Open-area control of the terminal effect on a patterned wafer

1. Statement

A circular seed layer of sheet resistance Rs is plated through a mask and contacted uniformly along its rim, at radius R. The plating current drops a voltage on its way through the seed, so the features grow higher at the rim than at the centre. This is the terminal effect. Let q be the open fraction of the mask and r the polarisation resistance referred to open area, with the unit Ω cm². The edge-to-centre height ratio is

E = I₀(x), with x² = s = q Rs R²/r,   (1)

where Iₙ is the modified Bessel function of the first kind and order n. The relative excess is

E − 1 = s/4 + s²/64 + …,   (2)

so for small s it is q Rs R²/(4r), proportional to the open fraction.

The premises are the following.

(a) The pattern is treated as a continuum with the same q everywhere inside the contact ring.

(b) Rs is uniform and constant in time; the deposit adds no lateral conduction.

(c) The electrolyte resistance is set to zero. The electrolyte then has a uniform potential, from which the seed potential φ is measured.

(d) The current density in the openings is j = u/r, with u = φ₀ − φ. Both r and the zero-current potential φ₀ are constants. Deposition, in which conventional current passes from the electrolyte into the metal, counts as positive.

(e) The height of a feature is proportional to the charge passed per open area, with the same factor in every opening.

Under these premises the height at distance ρ from the centre is

h(ρ) = h(0) I₀(xρ/R).   (3)

The slope of the rim voltage u(R) against the total current J is the wafer resistance

Z = Rs/(2π g(x)), where g(y) = y I₁(y)/I₀(y).   (4)

Height ratios determine s, but they do not separate Rs from r. The separation takes Z as well. Given a centre height h₀, a greater height h₁ at radius βR with 0 < β ≤ 1, and Z, the inverse problem has the unique solution

I₀(βx) = H = h₁/h₀,   Rs = 2π Z g(x),   r = q Rs R²/x².   (5)

Write δ ln A = δA/A for a small relative error in a quantity A. With R and β held fixed, errors in the data carry through to first order as

δ ln s = K (δ ln h₁ − δ ln h₀),   (6)

δ ln Rs = δ ln Z + a δ ln s,   (7)

δ ln r = δ ln Z + δ ln q − (1 − a) δ ln s,   (8)

with the coefficients K = 2/g(βx) and a = (s − g(x)²)/(2g(x)).

2. Data

The following readings are made for the exercise and rounded as data are. They stand for nickel plated through a mask on a 200 mm wafer with a permalloy seed, contacted at R = 100 mm. The parameters inferred from them belong to the model of section 1 and are not measured properties of permalloy or of a nickel bath.

The open fraction is q = 0.300 ± 0.003, and the wafer resistance is Z = 0.548 ± 0.005 Ω. The heights are:

at the centre, h₀ = 8.02 µm
at ρ = 40 mm, 8.36 µm
at ρ = 70 mm, 9.25 µm
at ρ = 95 mm, h₁ = 10.31 µm

A second wafer has the same seed and bath, but its open fraction is q′ = 0.150 ± 0.003. Its heights are 7.98 µm at the centre and 9.13 µm at ρ = 95 mm.

Each height has the standard deviation σ = 0.04 µm. Every ± denotes one standard deviation, the errors of all readings are independent, and the radii are taken as free of error.

The quantities sought are Rs, r, the ratio E at the contact ring, and the largest open fraction that keeps the excess E − 1 within 10 percent. The two intermediate heights and the second wafer are kept out of the inversion and serve as tests.

3. Solution

The first wafer gives β = 0.95 and H = 1.286. The root of the first equation in (5) is x = 1.088, for which g(x) = 0.5188. Equations (5) and (1), with the uncertainties derived in section 6, give

s = 1.184 ± 0.032,

Rs = 1.786 ± 0.045 Ω per square,

r = 45.3 ± 0.6 Ω cm²,

E = 1.319 ± 0.009.

The features at the contact ring are thus 31.9 percent higher than those at the centre. The open fraction that meets the tolerance, derived in section 8, is q* = 0.099 ± 0.003.

4. Proof of the profile and of the wafer resistance

By Ohm's law the outward current in the seed per unit length of a circle is −(1/Rs) dφ/dρ = (1/Rs) du/dρ. The current crossing the circle of radius ρ is therefore

J(ρ) = (2πρ/Rs) du/dρ.   (9)

A ring of width dρ has the open area 2πρq dρ and collects the current density u/r over that area. Charge conservation requires dJ/dρ = 2πρq u/r. Inserting (9) gives

d²u/dρ² + (1/ρ) du/dρ = (q Rs/r) u.

This is the modified Bessel equation of order zero in the variable xρ/R. Its second solution diverges logarithmically at ρ = 0 and would represent a point contact at the centre, which the wafer does not have. Hence

u(ρ) = u(0) I₀(xρ/R).

The shape of this profile does not depend on the total current or on time. By premises (d) and (e) the height has the same shape, which proves (3) and, at ρ = R, also (1). The factor between charge and height cancels from the ratio. The series

I₀(y) = Σ (y²/4)ⁿ/(n!)², summed over n = 0, 1, 2, …,   (10)

then gives (2).

Since dI₀/dy = I₁, equation (9) at the rim gives the total current

J = (2π/Rs) u(0) x I₁(x) = (2π/Rs) g(x) u(R).

The current is proportional to u(R), and the slope du(R)/dJ is (4). The constant φ₀ drops out of this slope and need not be known.

The series (10) and its derivative give g(x) = s/2 − s²/16 + …, so that for small s

Z = r/(πqR²) + Rs/(8π) + ….   (11)

The first term is the polarisation resistance of the whole open area, and the second is the contribution of the seed. With the inferred parameters they are 0.480 Ω and 0.071 Ω.

5. Proof of the inversion

Multiplying Rs and r by a common factor leaves s unchanged, and with it every height ratio. No number of height ratios can therefore separate the two resistances. By (4), the same operation multiplies Z by that factor, so Z supplies the missing scale.

All coefficients in (10) are positive. Consequently I₀(βx) rises strictly from 1 to infinity as x rises from zero, and each H > 1 belongs to one positive x. Solving (4) for Rs and the definition of s for r completes (5). The open fraction is not needed to find Rs; it enters in the last step, which gives r.

Cutting (10) after its linear term in y² gives the estimate s ≈ 4(H − 1)/β². The omitted terms are positive, so this estimate is too high. For the data it is 1.266, which exceeds the root by 6.9 percent, or 2.6 standard deviations of s. At the stated precision of the heights, the bias of the small-argument form is larger than the random error.

6. Propagation of errors

The function g is the logarithmic slope of I₀, that is, g(y) = d ln I₀/d ln y. Because δ ln x = ½ δ ln s, the first equation in (5) gives

δ ln H = ½ g(βx) δ ln s,

which is (6).

The identity d(yI₁)/dy = yI₀ gives y dg/dy = y² − g². It follows that d ln g(x)/d ln s = (s − g²)/(2g) = a. Taking the logarithmic differential of Rs = 2πZ g(x) yields (7). The last equation in (5) gives δ ln r = δ ln q + δ ln Rs − δ ln s, and inserting (7) yields (8).

Let e(A) be the relative standard deviation of A. The errors of s, Z and q come from different readings and are independent, so their contributions add in squares:

e(s) = K σ √(1/h₀² + 1/h₁²),

e(Rs)² = e(Z)² + a² e(s)²,

e(r)² = e(Z)² + e(q)² + (1 − a)² e(s)².

Equation (1) likewise gives e(E) = ½ g(x) e(s).

For the data, K = 4.22 and a = 0.882. The height ratio has e(H) = 0.63 percent, which K amplifies to e(s) = 2.7 percent. With e(Z) = 0.91 percent and e(q) = 1.0 percent, the results are e(Rs) = 2.5 percent and e(r) = 1.4 percent.

The heights account for 87 percent of the variance of Rs and for 5.1 percent of the variance of r. Better height readings would thus mainly improve Rs, while r is limited mainly by Z and q. This agrees with (11), whose larger term contains r and not Rs.

Equations (7) and (8) share the errors of Z and s. The covariance of ln Rs and ln r is

e(Z)² − a(1 − a) e(s)².

An error in Z moves both resistances the same way, whereas with 0 < a < 1 an error in s moves them in opposite ways. Dividing the covariance by e(Rs) e(r) gives a correlation coefficient of 0.03.

Equation (6) also covers errors common to the two heights. A common scale factor cancels. A common offset d gives

δ ln s = −K d (1/h₀ − 1/h₁),

so reading both heights too high by 0.1 µm lowers the inferred s by 1.2 percent to first order.

For small s, g(βx) tends to β²s/2 and K tends to 4/(β²s). The amplification then grows as 1/q: a mask that makes the deposit more uniform also makes s harder to measure. At the open fraction of the second wafer, K would be 7.98.

7. Tests against the remaining readings

At an intermediate radius bR the model predicts the height ĥ = h₀ I₀(bx). By (6) its error is

δ ln ĥ = (1 − w) δ ln h₀ + w δ ln h₁, with w = g(bx)/g(βx).

The reading at that radius is independent of h₀ and h₁. The residual, reading minus prediction, therefore has the standard deviation

σ √[1 + (1 − w)² (ĥ/h₀)² + w² (ĥ/h₁)²].

At 40 mm the prediction is 8.404 µm and the residual is -0.044 ± 0.053 µm. At 70 mm the prediction is 9.226 µm and the residual is 0.024 ± 0.049 µm. Both residuals are smaller than their standard deviations, so the readings are consistent with the shape (3).

The second wafer tests the dependence on open area. With Rs and r unchanged, (1) gives x′ = x √(q′/q), and the predicted height ratio is H′ = I₀(βx′). Its relative standard deviation is

½ g(βx′) √[e(s)² + e(q)² + e(q′)²].

The prediction is H′ = 1.138 ± 0.005, and the readings give 1.144 ± 0.008. These agree within their combined standard deviation. The height ratios read on the two wafers differ from each other by 13 combined standard deviations, so the data reject a ratio that is independent of q.

8. Open fraction for a given tolerance

Let ε be the permitted excess, and define x* by I₀(x*) = 1 + ε. Since I₀ increases with its argument, E − 1 ≤ ε is equivalent to s ≤ x*². At fixed Rs, r and R the quantity s is proportional to the open fraction, so the largest permitted open fraction is

q* = x*² r/(Rs R²) = q x*²/s.   (12)

The second form contains neither Z nor the separate resistances. Its error is δ ln q* = δ ln q − δ ln s, and hence e(q*)² = e(q)² + e(s)².

For ε = 10 percent, x*² = 0.390, and (12) gives q* = 0.0989 with a relative standard deviation of 2.8 percent. The leading term of (2) would give 4εq/s = 0.101, which is too high because the omitted terms are positive. If the open fraction has to stay at 0.300, the same condition s ≤ x*² requires, at unchanged r, a seed with a sheet resistance of at most Rs x*²/s = 0.59 Ω per square.

Compared with the readings of both wafers, the profile (3) is plotted as the excess over the centre height for the open fractions q = 0.300, q′ = 0.150 and q* = 0.099, with Rs and r fixed at their inferred values. The top curve passes through the first wafer's reading at 95 mm by construction, while the other three points are tests and lie close to their curves. Both wafers exceed the tolerance of 10 percent in their outer part, whereas the curve for q* reaches it only at the contact ring.

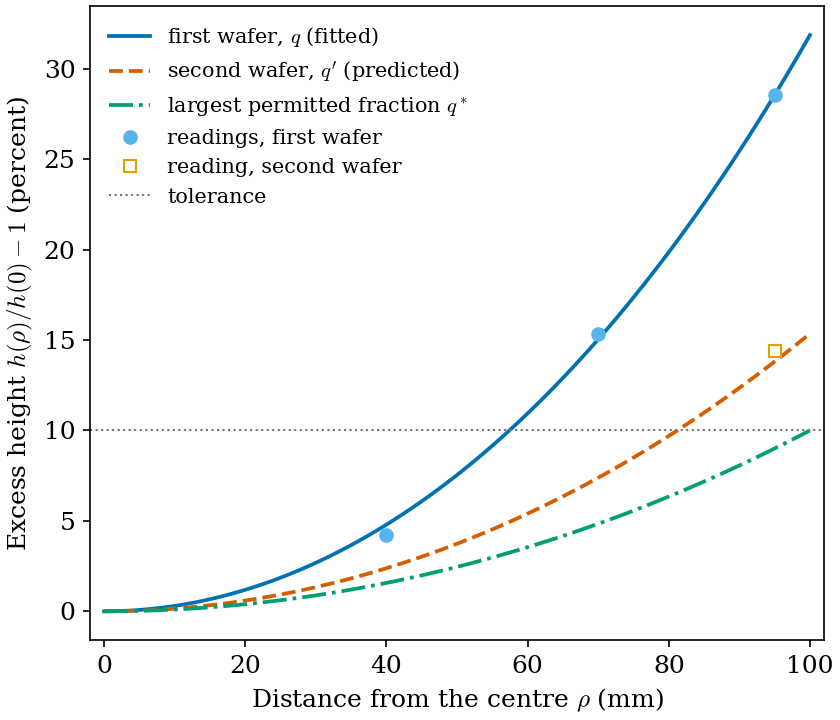

